# Does coherency strain change how fast a weak SiGe superlattice smears out?

I am modelling the anneal of a stack of $\mathrm{Si}_{1-c}\mathrm{Ge}_c$ layers from which fins and sheets are to be cut. The Ge fraction $c$ varies weakly about $c_0=1/2$ along the growth direction $z$, which is [001]:

$$c(z,0)=c_0+A_0\cos kz,\qquad k=\frac{2\pi}{\lambda}.$$

The stack is coherent. Its in-plane lattice parameter is fixed by a thick relaxed buffer of composition $c_0$, and its top surface is free.

**Given conditions**

- initial amplitude $A_0$ = 0.02
- two periods to compare, $\lambda$ = 4 nm and $\lambda$ = 8 nm
- anneal at $T$ = 1100 K for $t$ = 1800 s

**Assumed parameters of the model alloy** (round values, not measured SiGe data)

- diamond-cubic lattice with cell edge $a$ = 0.55 nm at $c_0$, and 8 sites per cell
- lattice expansion $\eta=d\ln a/dc$ = 0.04
- elastic constants $C_{11}$ = 150 GPa and $C_{12}$ = 60 GPa
- regular-solution energy $\Omega$ = 0.05 eV per atom, from nearest-neighbour bonds, with coherency strain not included
- interdiffusion coefficient of the homogeneous, unstrained alloy $D$ = 10⁻⁴ nm²/s at the anneal temperature

Fick's law gives an amplitude that decays at the rate $Dk^2$. The misfit strain averages to zero over a period, so I expected elasticity to drop out.

1. What is the decay rate when strain energy and gradient energy are included?
2. What amplitude is left after the anneal for each period?
3. If I divide a decay rate by $k^2$, do I recover $D$? Can I separate the corrections by comparing periods?
4. Would the rate change if the stack were coherent with Si instead of the buffer?

---

## Answer

Strain does not drop out. Its average is zero, but its energy is quadratic in the strain and has a positive average. For a small wave the amplitude decays as $e^{-Rt}$ with

$$\boxed{R=Dk^2\left[1+\frac{2\eta^2Y}{f''}+\frac{2\kappa k^2}{f''}\right]}$$

Here $f(c)$ is the free energy per volume of the homogeneous unstrained alloy and $f''$ is its second derivative at $c_0$. $Y$ is the biaxial modulus, and $\kappa$ is defined by a gradient energy density $\kappa(dc/dz)^2$, without a factor 1/2. Volumes and the coordinate $z$ refer to the undeformed crystal of composition $c_0$.

### Step 1: the elastic energy

A layer of composition $c$ has the natural lattice parameter $a(c)$ but is held at $a(c_0)$ in the plane. To first order in $c-c_0$, its two in-plane strains are

$$\varepsilon=\frac{a(c_0)-a(c)}{a(c)}=-\eta\,(c-c_0).$$

Let $\varepsilon_z$ be the strain along $z$. The cubic elastic energy density is

$$W=\tfrac12C_{11}(2\varepsilon^2+\varepsilon_z^2)+C_{12}(\varepsilon^2+2\varepsilon\varepsilon_z).$$

Mechanical equilibrium makes the normal stress $\partial W/\partial\varepsilon_z$ uniform along $z$, and the free surface sets it to zero. Hence $C_{11}\varepsilon_z+2C_{12}\varepsilon=0$, or $\varepsilon_z=-2C_{12}\varepsilon/C_{11}$. Inserting this gives

$$W=Y\varepsilon^2=\eta^2Y(c-c_0)^2,\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

With the assumed constants, $Y$ = 162 GPa.

### Step 2: from energy to decay rate

Per unit area, the free energy of the stack is

$$\mathcal F=\int\left[f(c)+\eta^2Y(c-c_0)^2+\kappa\left(\frac{dc}{dz}\right)^2\right]dz .$$

I take $\eta$, $Y$ and $\kappa$ as independent of composition. Vary $c$ by $\delta c$ and integrate the gradient term by parts. The boundary terms cancel over a whole period, which leaves $\delta\mathcal F=\int\mu\,\delta c\,dz$ with

$$\mu=f'(c)+2\eta^2Y(c-c_0)-2\kappa\frac{d^2c}{dz^2}.$$

This $\mu$ is the exchange potential for replacing Si by Ge, expressed per volume, so its unit is J/m³.

Every site holds Si or Ge, so $c$ is conserved. With a linear flux law and a mobility $M$ that depends on composition but not on strain,

$$\frac{\partial c}{\partial t}=\frac{\partial}{\partial z}\left(M\frac{\partial\mu}{\partial z}\right).$$

The unit of $M$ is m⁵/(J s). For a homogeneous alloy without the strain and gradient terms, $\partial\mu/\partial z=f''\,\partial c/\partial z$. Comparison with Fick's law identifies

$$D=M(c_0)\,f''(c_0).$$

Now set $c=c_0+u$ and keep terms of first order in $u$. The variation of $M$ multiplies $\partial\mu/\partial z$, which is already of first order, so $M(c_0)$ is sufficient:

$$\frac{\partial u}{\partial t}=M\left[(f''+2\eta^2Y)\frac{\partial^2u}{\partial z^2}-2\kappa\frac{\partial^4u}{\partial z^4}\right].$$

For $u=A(t)\cos kz$, the second derivative gives $-k^2u$ and the fourth gives $+k^4u$. Therefore

$$\frac{dA}{dt}=-Mk^2\left(f''+2\eta^2Y+2\kappa k^2\right)A .$$

Replacing $M$ by $D/f''$ gives the boxed rate.

The energy also shows why zero average strain is not enough to remove the correction. Averaged over a period, both $\cos^2kz$ and $\sin^2kz$ equal 1/2. To second order in $A$, the mean excess free energy density is

$$\overline{\Delta F}=\frac{A^2}{4}\left(f''+2\eta^2Y+2\kappa k^2\right).$$

Flattening the wave releases the elastic part together with the chemical part, so strain adds to the driving force for mixing.

### Step 3: the chemical curvature

The site density is $N_0=8/a^3$ = 48.1 nm⁻³. For a regular solution,

$$f=N_0\left\{\Omega c(1-c)+k_BT\left[c\ln c+(1-c)\ln(1-c)\right]\right\}.$$

Two derivatives give

$$f''=N_0\left[\frac{k_BT}{c(1-c)}-2\Omega\right]\quad\longrightarrow\quad f''(1/2)=N_0(4k_BT-2\Omega).$$

At the anneal temperature $k_BT$ = 0.0948 eV, so

$f''$ = 48.1 nm⁻³ × 0.279 eV = 13.4 eV/nm³ = 2.15 × 10⁹ J/m³.

The curvature is positive because $\Omega<2k_BT$. The mobility follows as $M=D/f''$ = 4.65 × 10⁻³² m⁵/(J s).

### Step 4: the gradient coefficient

The same bonds that produce $\Omega$ also fix $\kappa$. Let an Si–Ge bond cost $w$ relative to the mean of an Si–Si and a Ge–Ge bond, and let the atoms be randomly arranged within each (001) plane. Adjacent planes are $d=a/4$ apart, and each atom has two bonds to the plane above and two to the plane below.

For planes with compositions $c_i$ and $c_j$, the probability that a connecting bond is mixed is

$$c_i(1-c_j)+c_j(1-c_i)=c_i(1-c_i)+c_j(1-c_j)+(c_i-c_j)^2 .$$

There are two such bonds per atom of a plane in each gap. Summed over all gaps, the first two terms give $4w\,c(1-c)$ per atom, so $\Omega=4w$. The last term is an extra energy per atom,

$$2w(c_i-c_j)^2\simeq\frac{\Omega}{2}\,d^2\left(\frac{dc}{dz}\right)^2 .$$

Multiplying by $N_0$ gives

$$\kappa=\frac{8}{a^3}\,\frac{\Omega}{2}\,\frac{a^2}{16}=\frac{\Omega}{4a}.$$

Numerically, $\kappa$ = 0.0227 eV/nm = 3.64 × 10⁻¹² J/m.

Replacing the difference by a derivative can be checked for a cosine. The averaged squared difference between planes is smaller than its continuum value by the factor $[\sin(kd/2)/(kd/2)]^2$. For the shorter period this factor is 0.9961, so I use the continuum form below.

### Step 5: the two corrections

The strain correction is the same for both periods. Its numerator is

$2\eta^2Y$ = 2 × (0.04)² × 162 GPa = 5.18 × 10⁸ J/m³,

and division by $f''$ gives

$2\eta^2Y/f''$ = 0.241.

For the shorter period, $k$ = 1.57 nm⁻¹. The gradient correction is then

$2\kappa k^2/f''$ = 2 × 0.0227 eV/nm × (1.57 nm⁻¹)² / (13.4 eV/nm³) = 0.00836.

The units cancel in both ratios. In this model the gradient correction is less than one tenth of the strain correction at both periods. Doubling the period divides $k^2$, and hence the gradient correction, by 4.

### Step 6: what the anneal leaves

The Fick rate for the shorter period is

$Dk^2$ = 10⁻⁴ nm²/s × (1.57 nm⁻¹)² = 2.47 × 10⁻⁴ s⁻¹.

Multiplication by the bracket gives $R$ = 3.08 × 10⁻⁴ s⁻¹. The remaining amplitude is $A=A_0e^{-Rt}$, and the time for the amplitude to halve is $t_{1/2}=\ln2/R$. The same steps for the longer period complete the table.

| Quantity | shorter period | longer period |
|---|---:|---:|
| $\lambda$ (nm) | 4 | 8 |
| strain correction | 0.241 | 0.241 |
| gradient correction | 0.00836 | 0.00209 |
| bracket | 1.249 | 1.243 |
| $Dk^2$ (s⁻¹) | 2.47 × 10⁻⁴ | 6.17 × 10⁻⁵ |
| $R$ (s⁻¹) | 3.08 × 10⁻⁴ | 7.67 × 10⁻⁵ |
| $t_{1/2}$ (s) | 2250 | 9040 |
| final $A$, Fick rate | 0.0128 | 0.0179 |
| final $A$, full rate | 0.0115 | 0.0174 |

For the shorter period the anneal leaves 57.4 % of the initial amplitude. The uncorrected rate would predict 64.1 %.

### Step 7: what a decay rate tells you about $D$

Dividing $R$ by $k^2$ gives an effective coefficient,

$$D_{\rm eff}(k)=\frac{R}{k^2}=D\left(1+\frac{2\eta^2Y}{f''}\right)+\frac{2\kappa D}{f''}\,k^2 .$$

For the two periods it is 1.249 × 10⁻⁴ nm²/s and 1.243 × 10⁻⁴ nm²/s. Neither value equals the $D$ that went into the model.

Plotted against $k^2$, $D_{\rm eff}$ is a straight line. Its slope $2\kappa D/f''$ isolates the gradient term. Its intercept at $k=0$ follows from the two periods $\lambda_1$ and $\lambda_2$:

$$D_{\rm int}=\frac{k_1^2D_{\rm eff}(k_2)-k_2^2D_{\rm eff}(k_1)}{k_1^2-k_2^2}.$$

This gives 1.241 × 10⁻⁴ nm²/s, which is still larger than $D$ by the factor $1+2\eta^2Y/f''$. Comparing periods therefore separates the gradient correction but not the strain correction, because the latter does not depend on $k$. To obtain $D$, divide the intercept by that factor, using separately known values of $\eta$, $Y$ and $f''$.

The lines with and without strain are parallel, a constant 0.241 apart. They show $D_{\rm eff}/D$ against $k^2$ at $T$ = 1100 K and $c_0=1/2$, with the two periods marked. The slight rise is the gradient term: without strain the line starts at the Fick value at $k=0$, while with strain it starts above it.

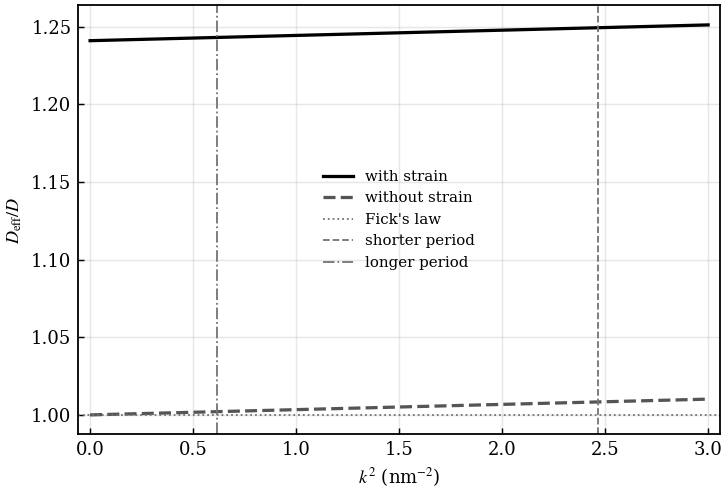

### Step 8: coherent with Si instead

Let the substrate have the lattice parameter of composition $c_s$, with $c_s=0$ for Si. To lowest order in the misfit, the elastic energy density becomes $\eta^2Y(c-c_s)^2$. Expanding it about $c_0$ gives

$$\eta^2Y(c-c_s)^2=\eta^2Y\left[(c-c_0)^2+2(c_0-c_s)(c-c_0)+(c_0-c_s)^2\right].$$

The last term is constant. The middle term adds the constant $2\eta^2Y(c_0-c_s)$ to $\mu$, and a constant has no gradient and drives no flux. The decay rate is therefore unchanged, provided that the stack stays coherent and that $\eta$, $Y$, $\kappa$ and $M$ keep the same values. The average misfit raises the stored energy, while the variation of misfit along $z$ changes the interdiffusion rate.